A helium atom with one electron excited to 2s can be approximated by a self-consistent (SCF) singlet, but that state contains some ground state. The remedy is to mix it with a simple ground state $\Phi_0$, which has both electrons in one orbital, and take the mixture of highest energy. Below, the horizontal axis sets the mixture, and $E_1$ is the excited level from full CI, the exact solution within a finite set of basis functions.

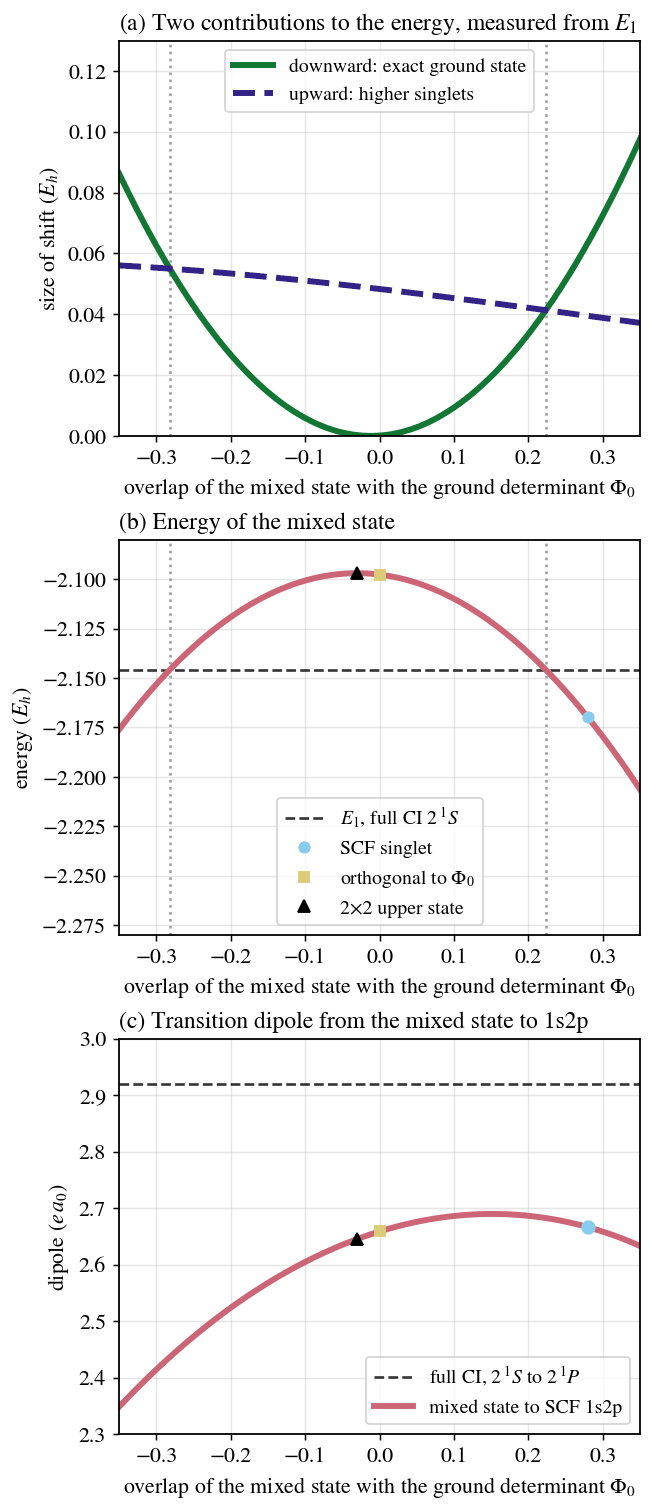

**Prediction: replace $\Phi_0$ by the full CI ground state, keep the SCF singlet, and panels (a) and (b) become mirror-symmetric about zero.**

Both curves in (a) are lopsided now. $\Phi_0$ contains some higher singlets, while its partner, the SCF singlet with $\Phi_0$ removed, keeps a trace of the exact ground state. Both contributions therefore come from both ingredients, adding or cancelling with the sign of the overlap. After the replacement, one ingredient is pure ground state and the other contains none. The solid curve would rise equally either side of zero, the dashed line would become a shallow arch, highest at zero, and the triangle and square in (b) would merge there.

How high would the merged marker sit? Start at the blue circle in (b) and go up to (a) at the same overlap. The solid curve's height is the ground-state weight times the gap between the two full CI levels, $0.756\,E_h$. Reading about $0.063\,E_h$ gives a weight of

$$w\approx\frac{0.063}{0.756}\approx0.083.$$

Removing that part leaves a fraction $1-w\approx0.917$, which must be rescaled to a whole state. So divide the dashed height at the same place by 0.917: the new peak should lie about $0.043\,E_h$ above $E_1$.

Compare that with the present distance from the triangle down to the $E_1$ line. The peak comes down only a little. A perfect ground state would tidy the mixing, yet most of the error would remain, because it lies in the orbitals of the SCF singlet. To bring the peak close to $E_1$, those are the setting to improve.